\section*{Crossing point of the channel-resistance lines when the gate also controls the access regions}

\subsection*{Model and conventions}

I treat a model family of n-channel InGaAs MOSFETs that differ in drawn gate length $L_m$ and in nothing else. The measured resistance $R_m$ is drain voltage over drain current in the limit of vanishing drain voltage. The overdrive is $x=V_g-V_t>0$, with a threshold $V_t$ that is the same for all lengths and does not depend on $V_g$. Hence $d/dV_g=d/dx$. The effective channel length is $L_m-\Delta L$, so a larger $\Delta L$ means a shorter channel. With width $W$, constant channel mobility $\mu$ and gate capacitance per area $C_{ox}$,
\begin{equation}
R_m(L_m,x)=R_{sd}(x)+\frac{L_m-\Delta L}{kx},\qquad k=W\mu C_{ox}.
\label{eq:model}
\end{equation}

The series resistance has a fixed contact part $R_c$ and a part from the gated access regions. Their total length, source side plus drain side, is $L_a$. Their threshold lies below $V_t$ by $D\ge 0$, so their overdrive is $x+D$. If their product of mobility and capacitance is $r$ times that of the channel, then
\begin{equation}
R_{sd}(x)=R_c+\frac{A}{x+D},\qquad A=\frac{L_a}{rk}>0.
\label{eq:rsd}
\end{equation}

For numbers I use assumed parameters throughout: $W=10\,\mu\mathrm{m}$, $\mu=1500\,\mathrm{cm^2/(V\,s)}$, $C_{ox}=0.012\,\mathrm{F/m^2}$, $R_c=20\,\Omega$, $L_a=40\,\mathrm{nm}$, $r=0.5$, $D=0.3\,\mathrm{V}$ and a true $\Delta L=50\,\mathrm{nm}$. They give $k=18\,\mathrm{A\,nm/V^2}$ and $A=4.44\,\Omega\,\mathrm{V}$. Every numerical result below belongs to this model.

The question is where two lines of $R_m$ against $L_m$ meet when their gate biases are neighbours. If $R_{sd}$ were constant, they would meet at $(\Delta L,R_{sd})$, because the channel term vanishes at $L_m=\Delta L$ for every $x$. I want the displacement from that point, and from it the correction to an extracted $\Delta L$.

\subsection*{Wrong attempt: the result of this section is false}

I keep this attempt because its algebra looks tidy from start to finish. It contains one wrong line, and everything after that line inherits the fault.

I start with the rate at which the access resistance responds to the gate,
\begin{equation}
s(x)=\frac{A}{(x+D)^2}.
\label{eq:s}
\end{equation}
At $x=0.500\,\mathrm{V}$ this is $s=6.94\,\Omega/\mathrm{V}$. I then write
\begin{equation}
\frac{dR_{sd}}{dV_g}=s(x).
\qquad\text{(wrong)}
\label{eq:wrongline}
\end{equation}

Neighbouring lines meet where $R_m$ at fixed $L_m$ does not change to first order in the gate bias. Differentiating \eqref{eq:model} and inserting \eqref{eq:wrongline}, I get
\begin{equation}
s-\frac{L_m-\Delta L}{kx^2}=0,
\qquad\text{(wrong)}
\end{equation}
and therefore
\begin{equation}
L_w=\Delta L+kx^2s,\qquad R_w=R_{sd}+xs.
\qquad\text{(wrong)}
\label{eq:wrongresult}
\end{equation}

With the assumed parameters this puts the crossing at $L_w=81.2\,\mathrm{nm}$ and $R_w=29.0\,\Omega$. I conclude, wrongly, that the crossing overstates $\Delta L$, and that I should subtract $kx^2s$ from the crossing length to recover the true value.

\subsection*{The symptom}

My first check passes, and it should not reassure me. I insert $L_w$ into the line at overdrive $x$:
\begin{equation}
R_{sd}+\frac{L_w-\Delta L}{kx}=R_{sd}+xs=R_w.
\end{equation}
The point lies on that line, but I built $R_w$ from that very line. The check would pass for any value of $L_w$. A crossing has to lie on two lines, so I need the neighbour as well.

I take the two overdrives $x_1=0.45\,\mathrm{V}$ and $x_2=0.55\,\mathrm{V}$, which lie on either side of $x=0.500\,\mathrm{V}$, and evaluate \eqref{eq:model} with \eqref{eq:rsd} directly. No derivative enters.

\begin{center}
\begin{tabular}{lccc}
$L_m$ (nm) & $R_m(x_1)$ ($\Omega$) & $R_m(x_2)$ ($\Omega$) & $R_m(x_2)-R_m(x_1)$ ($\Omega$)\\
\hline
$50$ (true $\Delta L$) & $25.93$ & $25.23$ & $-0.70$\\
$81.25$ (wrong $L_w$) & $29.78$ & $28.39$ & $-1.40$
\end{tabular}
\end{center}

The lines do not meet at $L_w$. They are farther apart there than at $\Delta L$, the point I was supposed to be improving on. The displacement has gone the wrong way.

A sign argument gives the same verdict without numbers. At any $L_m\ge\Delta L$ the channel term in \eqref{eq:model} falls or stays at zero as $x$ rises, and the access term in \eqref{eq:rsd} falls. Their sum falls strictly, so two lines at different gate biases cannot have the same $R_m$ there. Every crossing must lie at $L_m<\Delta L$. There the channel term, continued below zero effective length, is negative and rises with $x$, so it can compensate the falling access term. Equation \eqref{eq:wrongresult} puts the crossing on the forbidden side.

\subsection*{The faulty line}

The fault is \eqref{eq:wrongline}. Equation \eqref{eq:s} defines a positive magnitude, and I used it as though it were the derivative. Differentiating \eqref{eq:rsd} gives
\begin{equation}
\frac{dR_{sd}}{dV_g}=-\frac{A}{(x+D)^2}=-s(x).
\label{eq:rightline}
\end{equation}

The sign does not hang on the particular form of \eqref{eq:rsd}. Let the access regions have mobility $\mu_a$ and mobile charge per area $Q_a$, both of which may depend on $V_g$, and let $R_c$ be fixed. Then $R_{sd}=R_c+L_a/(W\mu_aQ_a)$ and
\begin{equation}
\frac{dR_{sd}}{dV_g}=-\frac{L_a}{W(\mu_aQ_a)^2}\,\frac{d(\mu_aQ_a)}{dV_g}.
\end{equation}
This is negative whenever the gate raises the sheet conductance $\mu_aQ_a$.

The lost sign also accounts for the size of the mismatch. With the true derivative, the change of $R_m$ with gate bias at fixed $L_m=L_w$ is
\begin{equation}
\left.\frac{\partial R_m}{\partial V_g}\right|_{L_w}=-s-\frac{kx^2s}{kx^2}=-2s.
\label{eq:twos}
\end{equation}
At $L_m=\Delta L$ it is $-s$. The false correction therefore doubles the rate at which the lines separate, where a true one would bring it to zero.

\subsection*{Mended derivation}

I now keep the derivative as a signed quantity and insert its value last. Write $R_{sd}'=dR_{sd}/dV_g$. To avoid any doubt about what ``neighbouring'' means, I start from two distinct overdrives $x_1$ and $x_2$. Equal resistance at the length $L_\times$ requires
\begin{equation}
R_{sd}(x_1)+\frac{L_\times-\Delta L}{kx_1}=R_{sd}(x_2)+\frac{L_\times-\Delta L}{kx_2}.
\end{equation}
I collect the channel terms on the left:
\begin{equation}
\frac{L_\times-\Delta L}{k}\,\frac{x_2-x_1}{x_1x_2}=R_{sd}(x_2)-R_{sd}(x_1).
\end{equation}
Hence
\begin{equation}
L_\times=\Delta L+kx_1x_2\,\frac{R_{sd}(x_2)-R_{sd}(x_1)}{x_2-x_1}.
\label{eq:finite}
\end{equation}
This holds for any finite gate step. Inserting it into the line at $x_1$ gives the other coordinate,
\begin{equation}
R_\times=R_{sd}(x_1)+x_2\,\frac{R_{sd}(x_2)-R_{sd}(x_1)}{x_2-x_1}.
\label{eq:finiteR}
\end{equation}

When $x_2\to x_1=x$, the quotient becomes the derivative, and
\begin{equation}
\boxed{L_\times=\Delta L+kx^2R_{sd}',\qquad R_\times=R_{sd}+xR_{sd}'.}
\label{eq:result}
\end{equation}
The plus signs are right as they stand. The minus sign sits inside $R_{sd}'$ and must be carried in with it. For the gated access regions, \eqref{eq:rightline} turns \eqref{eq:result} into
\begin{equation}
L_\times=\Delta L-kA\left(\frac{x}{x+D}\right)^2,\qquad
R_\times=R_c+\frac{AD}{(x+D)^2}.
\label{eq:access}
\end{equation}
The crossing lies to the left of $\Delta L$ and below $R_{sd}$. Read as though $R_{sd}$ were constant, it gives an apparent $\Delta L$ that is too small, an apparent channel that is too long and an apparent series resistance that is too low.

The plot below shows $R_m$ against $L_m$ at the two overdrives $x_1=0.45\,\mathrm{V}$ and $x_2=0.55\,\mathrm{V}$, with all other parameters held at their assumed values. The lines meet at $L_\times=18.9\,\mathrm{nm}$, to the left of the true $\Delta L=50\,\mathrm{nm}$. At the wrong $L_w=81.2\,\mathrm{nm}$ they are farther apart than at $\Delta L$.

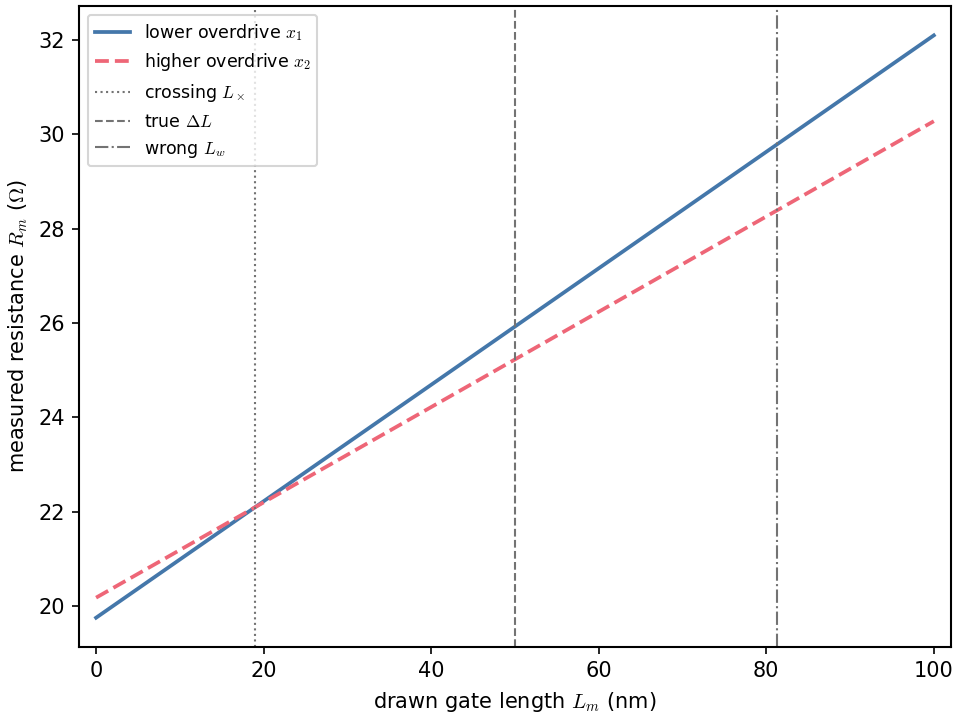

At $x=0.500\,\mathrm{V}$ I find $L_\times=18.8\,\mathrm{nm}$ and $R_\times=22.1\,\Omega$, against the true $\Delta L=50\,\mathrm{nm}$ and $R_{sd}=25.6\,\Omega$.

\subsection*{Two checks on the sign}

\paragraph{Access regions identical to the channel.} Let $D=0$ and $r=1$, so that $A=L_a/k$. The access regions are then extra channel, and \eqref{eq:model} becomes
\begin{equation}
R_m=R_c+\frac{L_m-\Delta L+L_a}{kx}.
\end{equation}
All lines pass through $(\Delta L-L_a,R_c)$, which I can read off without any derivative. Equation \eqref{eq:access} gives the same point. The wrong result \eqref{eq:wrongresult} would give $\Delta L+L_a$, as though lengthening the conducting sheet had shortened it.

This case carries a warning too. The lines share one sharp crossing although $R_{sd}$ depends on the gate. A common crossing is therefore no proof that the series resistance is constant.

\paragraph{Drift of the crossing.} For $D>0$ the crossing moves with the gate bias. From \eqref{eq:access},
\begin{equation}
\frac{dL_\times}{dx}=-\frac{2kAxD}{(x+D)^3}<0.
\label{eq:drift}
\end{equation}
It moves to the left as the overdrive rises. At $x=0.8\,\mathrm{V}$ it has reached $7.69\,\mathrm{nm}$. The wrong formula makes it move to the right, to $92.3\,\mathrm{nm}$. Within this model, the direction of the drift tells the two signs apart from the lines alone.

\subsection*{What the correction needs from outside}

Equation \eqref{eq:result} tells me how to correct a crossing if I know $R_{sd}'$. The lines themselves do not supply it. For any constant length $\lambda$, the replacements
\begin{equation}
\Delta L\to\Delta L+\lambda,\qquad R_{sd}(x)\to R_{sd}(x)+\frac{\lambda}{kx}
\label{eq:shift}
\end{equation}
leave $R_m$ in \eqref{eq:model} unchanged for every $L_m$ and every $x$. A fit to the lines cannot choose between the members of this set. The slope $1/(kx)$ of each line is unaffected, so $k$ follows from the change of the inverse slope with $V_g$. The split between $\Delta L$ and $R_{sd}$ needs separate knowledge of the access regions, which here comes from the assumed \eqref{eq:rsd}.

\subsection*{Size of the error in the InGaAs model family}

I return to the lines at $x_1=0.45\,\mathrm{V}$ and $x_2=0.55\,\mathrm{V}$ and use the finite-step result. With
\begin{equation}
S=-\frac{R_{sd}(x_2)-R_{sd}(x_1)}{x_2-x_1}=\frac{A}{(x_1+D)(x_2+D)}>0,
\end{equation}
the displacement has the magnitude
\begin{equation}
\varepsilon=kx_1x_2S=31.1\,\mathrm{nm}.
\end{equation}
The derivative formula at the midpoint gives $31.2\,\mathrm{nm}$, so the finite gate step changes the displacement by $0.19\,\mathrm{nm}$.

The lines cross at $L_\times=\Delta L-\varepsilon=18.9\,\mathrm{nm}$ and $R_\times=22.1\,\Omega$. I can do three things with that crossing length:
\begin{align}
\text{no correction:}\quad & L_\times=\Delta L-\varepsilon,\\
\text{correction with the sign lost:}\quad & L_\times-\varepsilon=\Delta L-2\varepsilon,\\
\text{correction with the sign kept:}\quad & L_\times+\varepsilon=\Delta L.
\end{align}
The slip doubles the error it was meant to remove.

For a transistor with a drawn length of $150\,\mathrm{nm}$ the consequences are these.

\begin{center}
\begin{tabular}{lccc}
Treatment & $\Delta L$ (nm) & Channel length (nm) & Length error (\%)\\
\hline
No correction & $18.9$ & $131.1$ & $31.1$\\
Sign lost & $-12.1$ & $162.1$ & $62.1$\\
Sign kept & $50.0$ & $100.0$ & $0$
\end{tabular}
\end{center}

With the sign lost, the extracted $\Delta L$ is negative: the channel comes out longer than the drawn gate, although the model was built with a shorter one.

The resistance coordinate suffers in the same way. At the midpoint overdrive the crossing lies below $R_{sd}$ by $xs=3.47\,\Omega$, which is $13.6\,\%$ of $R_{sd}$. To recover $R_{sd}$ I must add $xs$ to $R_\times$. Subtracting it, as \eqref{eq:wrongresult} suggests, leaves a deficit of $2xs=6.94\,\Omega$.

The rule I carry forward is to enter $dR_{sd}/dV_g$ with its sign, and to test the predicted crossing on both lines.